## Apparent mobility of a quasi-ballistic channel

### Setting and result

A two-dimensional channel of width $W$ occupies $0<x<L$ between a source and a drain. Its carriers are electrons of charge $-q$, with $q>0$, in a parabolic band

$$E=E_c+\frac{\hbar^2k_x^2}{2m}+\frac{\hbar^2k_y^2}{2m_y}$$

of degeneracy $g$. The current flows along the principal axis $x$, so $m$ is the mass along the channel. The channel is wide enough for $k_y$ to be treated as continuous. In equilibrium $E_c$ is flat and the occupation is $f_0=e^{-(E-E_F)/kT}$, where $kT$ is the thermal energy. The sheet density is

$$n=g\int\frac{d^2k}{(2\pi)^2}f_0=Ne^{\eta},\qquad N=\frac{g\sqrt{mm_y}\,kT}{2\pi\hbar^2},\qquad \eta=\frac{E_F-E_c}{kT}. \tag{1}$$

The gas is nondegenerate, $n\ll N$. Angle brackets denote averages over $f_0$. The velocity $v_x$ has the Gaussian weight $e^{-mv_x^2/2kT}$, which gives

$$\langle|v_x|\rangle=v_T=\sqrt{\frac{2kT}{\pi m}},\qquad \langle v_x^2\rangle=\frac{kT}{m}. \tag{2}$$

Each contact injects electrons with its own equilibrium distribution and absorbs those that reach it. The electrochemical potential is $E_F$ in the source and $E_F-qV$ in the drain, with $0<qV\ll kT$. Electrons flow toward $+x$, and the drain current $I$ is counted positive. The **apparent mobility** is defined through the conductance,

$$G=\frac{I}{V}=qn\mu_{\rm app}\frac{W}{L}, \tag{3}$$

and the mobility $\mu$ is its limit for a long channel. The result to be derived is

$$\frac{1}{\mu_{\rm app}}=\frac{1}{\mu}+\frac{1}{\mu_B},\qquad \mu_B=\frac{qLv_T}{2kT}, \tag{4}$$

where $\mu_B$ is the ballistic mobility. In terms of the backscattering mean free path $\lambda$ it reads

$$\mu_{\rm app}=\mu\,\frac{L}{L+\lambda},\qquad \lambda=\frac{2kT\mu}{qv_T}. \tag{5}$$

The two forms are equivalent because $\mu/\mu_B=\lambda/L$.

### Route 1: transmission and mode counting

This route finds the probability that an electron crosses the channel and sums it over the states injected by the contacts.

**Transmission.** Let a collision reverse $k_x$ and leave $k_y$ and the energy unchanged. The probability of a reversal in a distance $dx$ is $dx/\lambda$, with the same $\lambda$ for every state. Successive collisions are incoherent, so probabilities add.

A uniform segment transmits an electron from either side with probability $\mathcal T$ and reflects it with probability $\mathcal R=1-\mathcal T$. To cross two adjacent segments, an electron crosses the first, makes any number $j$ of round trips between them, and crosses the second:

$$\mathcal T_{12}=\mathcal T_1\mathcal T_2\sum_{j=0}^{\infty}(\mathcal R_1\mathcal R_2)^j=\frac{\mathcal T_1\mathcal T_2}{1-\mathcal R_1\mathcal R_2}.$$

Expanding $(\mathcal T_1+\mathcal R_1)(\mathcal T_2+\mathcal R_2)=1$ gives $1-\mathcal R_1\mathcal R_2-\mathcal T_1\mathcal T_2=\mathcal R_1\mathcal T_2+\mathcal R_2\mathcal T_1$, and therefore

$$\frac{1-\mathcal T_{12}}{\mathcal T_{12}}=\frac{\mathcal R_1}{\mathcal T_1}+\frac{\mathcal R_2}{\mathcal T_2}.$$

The ratio $\mathcal R/\mathcal T$ is thus additive along the channel. A thin slice contributes $dx/\lambda$, so the whole channel has $\mathcal R/\mathcal T=L/\lambda$, or

$$\mathcal T=\frac{\lambda}{\lambda+L}. \tag{6}$$

**Modes.** With periodic boundary conditions across the width, the values of $k_y$ are spaced by $2\pi/W$. At kinetic energy $\varepsilon=E-E_c$ the propagating ones satisfy $|k_y|<\sqrt{2m_y\varepsilon}/\hbar$. Their number, including degeneracy, is

$$M(\varepsilon)=\frac{gW\sqrt{2m_y\varepsilon}}{\pi\hbar}.$$

In one mode, the filled states of an interval $dk_x$ carry the current $qv_x\,dk_x/2\pi=q\,dE/h$. Subtracting the current injected by the drain from that injected by the source gives the Landauer formula

$$I=\frac{q}{h}\int_0^\infty \mathcal T\,M(\varepsilon)\,(f_S-f_D)\,d\varepsilon ,$$

where $f_S$ and $f_D$ are the occupations in the contacts. To first order in $V$ their difference is $qVf_0/kT$. Since this factor is already of first order, $\mathcal T$ and $M$ take their equilibrium values.

**Conductance.** The constant $\mathcal T$ comes out of the integral, so $G=\mathcal TG_B$. With $\int_0^\infty\sqrt\varepsilon\,e^{-\varepsilon/kT}d\varepsilon=\tfrac12\sqrt\pi\,(kT)^{3/2}$, the ballistic conductance is

$$G_B=\frac{q^2e^{\eta}}{hkT}\int_0^\infty M(\varepsilon)\,e^{-\varepsilon/kT}d\varepsilon=\frac{q^2gW\sqrt{2\pi m_ykT}}{4\pi^2\hbar^2}\,e^{\eta}.$$

Substituting $e^\eta=n/N$ from (1) cancels $g$, $m_y$ and $\hbar$. Since $\sqrt{2\pi kT/m}=\pi v_T$,

$$G_B=\frac{q^2nWv_T}{2kT}. \tag{7}$$

Equations (3), (6) and (7) now give

$$\mu_{\rm app}=\frac{qv_T}{2kT}\,\frac{\lambda L}{\lambda+L}. \tag{8}$$

For $L\to\infty$ this tends to $\mu=qv_T\lambda/2kT$, which turns (8) into (5). For $\lambda\to\infty$ it tends to $\mu_B$. The reciprocal of (8) is $(2kT/qv_T)(1/\lambda+1/L)$, which is (4). The ballistic mobility is proportional to $L$ because $G_B$ is independent of length, while definition (3) divides by $L$.

### Route 2: moments of the Boltzmann equation

This route starts from a relaxation time and solves for the electrochemical potential inside the channel.

**Linearization.** Let $U(x)$ be the shift of the band edge caused by the bias. The steady Boltzmann equation with a constant relaxation time $\tau$ is

$$v_x\frac{\partial f}{\partial x}-\frac{1}{m}\frac{dU}{dx}\frac{\partial f}{\partial v_x}=-\frac{f-f_{\rm loc}}{\tau},$$

where $f_{\rm loc}$ is the Maxwell distribution at the lattice temperature that has the same local density as $f$. Write

$$f=f_0\left[1+\frac{\phi(x,\mathbf v)-U(x)}{kT}\right],$$

so that $\phi$ is the shift of the electrochemical potential of the state with velocity $\mathbf v$. The same expression with $\langle\phi\rangle$ in place of $\phi$ gives $f_{\rm loc}$. Because $\partial f_0/\partial v_x=-mv_xf_0/kT$, the two terms in $dU/dx$ cancel at first order, leaving

$$v_x\frac{\partial\phi}{\partial x}=-\frac{\phi-\langle\phi\rangle}{\tau}. \tag{9}$$

The electron flux per unit width is $\Gamma=n\langle v_x\phi\rangle/kT$, and $I=qW\Gamma$.

**Mobility.** In an unbounded channel where $\langle\phi\rangle$ has a constant slope $-qV/L$, equation (9) is solved by $\phi=\langle\phi\rangle+\tau v_xqV/L$. Then $\Gamma=nq\tau V/(mL)$ by (2), and comparison with (3) gives

$$\mu=\frac{q\tau}{m}.$$

**Moments.** Averaging (9), first as it stands and then after multiplication by $v_x$, gives the balances of particles and of momentum:

$$\frac{d\Gamma}{dx}=0,\qquad \frac{d}{dx}\langle v_x^2\phi\rangle=-\frac{kT}{n\tau}\,\Gamma. \tag{10}$$

To close these equations, assume that $\phi$ has one value $\phi_+(x)$ for all states with $v_x>0$ and another, $\phi_-(x)$, for all states with $v_x<0$. The distribution then consists of two half-Maxwellians. With $\bar\phi=(\phi_++\phi_-)/2$, the averages (2) give

$$\Gamma=\frac{nv_T}{2kT}(\phi_+-\phi_-),\qquad \langle v_x^2\phi\rangle=\frac{kT}{m}\,\bar\phi. \tag{11}$$

The first balance makes the splitting $\phi_+-\phi_-$ independent of $x$, and the second fixes the slope of $\bar\phi$:

$$\phi_\pm=\bar\phi\pm\Delta,\qquad \Delta=\frac{kT\,\Gamma}{nv_T},\qquad \frac{d\bar\phi}{dx}=-\frac{q\Gamma}{n\mu}. \tag{12}$$

**Boundary conditions.** Each contact fixes the half of the distribution that it injects: $\phi_+(0)=0$ and $\phi_-(L)=-qV$. Hence $\bar\phi(0)=-\Delta$ and $\bar\phi(L)=-qV+\Delta$. The mean electrochemical potential steps down by $\Delta$ at each contact and falls linearly in between. The three drops add up to $qV$:

$$qV=\frac{2kT\,\Gamma}{nv_T}+\frac{q\Gamma L}{n\mu}.$$

Division by $qI=q^2W\Gamma$ gives the resistance,

$$\frac{V}{I}=\frac{2kT}{q^2nWv_T}+\frac{L}{qnW\mu}. \tag{13}$$

Multiplying by $qnW/L$ and using (3) yields

$$\frac{1}{\mu_{\rm app}}=\frac{2kT}{qLv_T}+\frac1\mu ,$$

which is (4). The term $1/\mu_B$ comes from the two steps at the contacts, which together take the fraction $\mu_{\rm app}/\mu_B$ of the applied voltage.

**Mean free path.** Eliminating $\Gamma$ between (11) and (12) gives

$$\frac{d\phi_\pm}{dx}=-\frac{\phi_+-\phi_-}{\lambda},\qquad \lambda=\frac{2kT\mu}{qv_T}=\pi v_T\tau. \tag{14}$$

Equation (14) has the form of the balance for two streams that exchange the fraction $dx/\lambda$ of their flux in a distance $dx$. In this route $\lambda$ is thus an effective backscattering mean free path, and in terms of it (4) becomes (5).

### What each route assumes

Both routes use a parabolic band with the current along a principal axis, a uniform nondegenerate gas, first order in $qV/kT$, and contacts that neither reflect electrons nor add a series resistance. Both neglect interference between collisions. They differ in the following premises.

| | Route 1 | Route 2 |
|---|---|---|
| Collisions | elastic reversal of $k_x$ | relaxation to a local Maxwellian |
| Same for all states | the length $\lambda$ | the time $\tau$ |
| Distribution in the channel | no form assumed | two half-Maxwellians |
| Derived quantity | $\mu$ from $\lambda$ | $\lambda$ from $\mu$ |

**The closure in Route 2.** The two half-Maxwellians satisfy the moments (10), but they do not solve (9) state by state. Inserted there, they give $-v_x(\phi_+-\phi_-)/\lambda$ on the left and $-\operatorname{sgn}(v_x)(\phi_+-\phi_-)/2\tau$ on the right. These agree at the single speed $|v_x|=\lambda/2\tau$. For a constant $\tau$, equation (4) therefore rests on the closure.

Under the collision rule of Route 1, each pair of states $\pm k_x$ obeys (14) with the same $\lambda$ and the same boundary values. The two half-Maxwellians then solve the kinetic problem, which is why the routes give the same formula.

**The constant length in Route 1.** Suppose that the mean free path depends on $s=mv_x^2/2kT$. Each state enters the current with the weight $|v_x|f_0$, which becomes $e^{-s}ds$ after normalization. Equation (8) is replaced by

$$\mu_{\rm app}'=\mu_B\int_0^\infty e^{-s}\,\frac{\lambda(s)}{\lambda(s)+L}\,ds. \tag{15}$$

Its long-channel limit is $\mu=qv_T\bar\lambda/2kT$, where the mean $\bar\lambda=\int_0^\infty e^{-s}\lambda(s)\,ds$ is taken to be finite. Since $\lambda/(\lambda+L)$ is concave in $\lambda$, Jensen's inequality gives

$$\mu_{\rm app}'\le\mu_B\,\frac{\bar\lambda}{\bar\lambda+L}=\left(\frac1\mu+\frac1{\mu_B}\right)^{-1}.$$

For collisions that reverse $k_x$, equation (4) is thus an upper bound at given $\mu$, and it is reached when $\lambda$ is the same for all states. A constant reversal rate $1/2\tau$ provides a comparison. It gives $\lambda(s)=2\tau|v_x|=2\bar\lambda\sqrt{s/\pi}$ with $\bar\lambda=\pi v_T\tau$, and hence the same mobility $q\tau/m$ as in Route 2.

**Size of the effects in a model channel.** As a model of a black phosphorus transistor, take $L$ = 50 nm and $T$ = 300 K. The assumed parameters are $\mu$ = 500 cm²/(V s), $m$ = 0.15 $m_e$, $m_y$ = 1 $m_e$, $g$ = 2 and $n$ = 10¹¹ cm⁻², where $m_e$ is the free-electron mass. The results below belong to this model and are not properties of the material.

The ratio $n/N$ is 0.0239, so the gas is nondegenerate. The thermal velocity is $v_T$ = 1.39 × 10⁷ cm/s, the relaxation time is $\tau$ = 42.6 fs, and the mean free path is $\lambda$ = 18.6 nm. The table compares three lengths, with mobilities in cm²/(V s) and with (15) evaluated for the constant reversal rate.

| $L$ (nm) | $\mu_B$ | $\mu_{\rm app}$ from (4) | $\mu_{\rm app}'$ from (15) |
|---|---|---|---|
| 10 | 269 | 175 | 163 |
| 50 | 1340 | 364 | 345 |
| 250 | 6720 | 465 | 457 |

At $L$ = 50 nm, equation (4) gives an apparent mobility that is 72.9 % of $\mu$. The transmission is 0.271, and this is also the fraction of the voltage that drops at the two contacts. Replacing the constant mean free path by a constant reversal rate, at the same $\mu$, lowers the apparent mobility by a further 5.2 % of its value.

The apparent mobilities for a constant mean free path, (4), and for a constant reversal rate, (15), are compared in the figure as functions of $L$, at fixed $\mu$ = 500 cm²/(V s), $m$ = 0.15 $m_e$ and $T$ = 300 K. Both approach $\mu_B$ in a short channel and $\mu$ in a long one, and at $L=\lambda$ = 18.6 nm, where these two limits meet, (4) gives $\mu/2$. The curve for the constant reversal rate lies slightly below that of (4) at every length, as the upper bound requires.

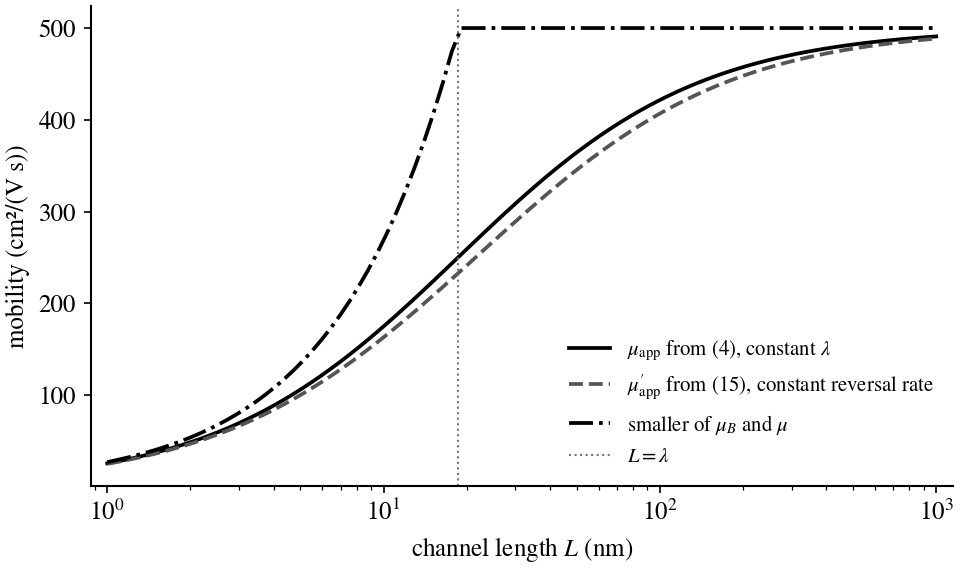

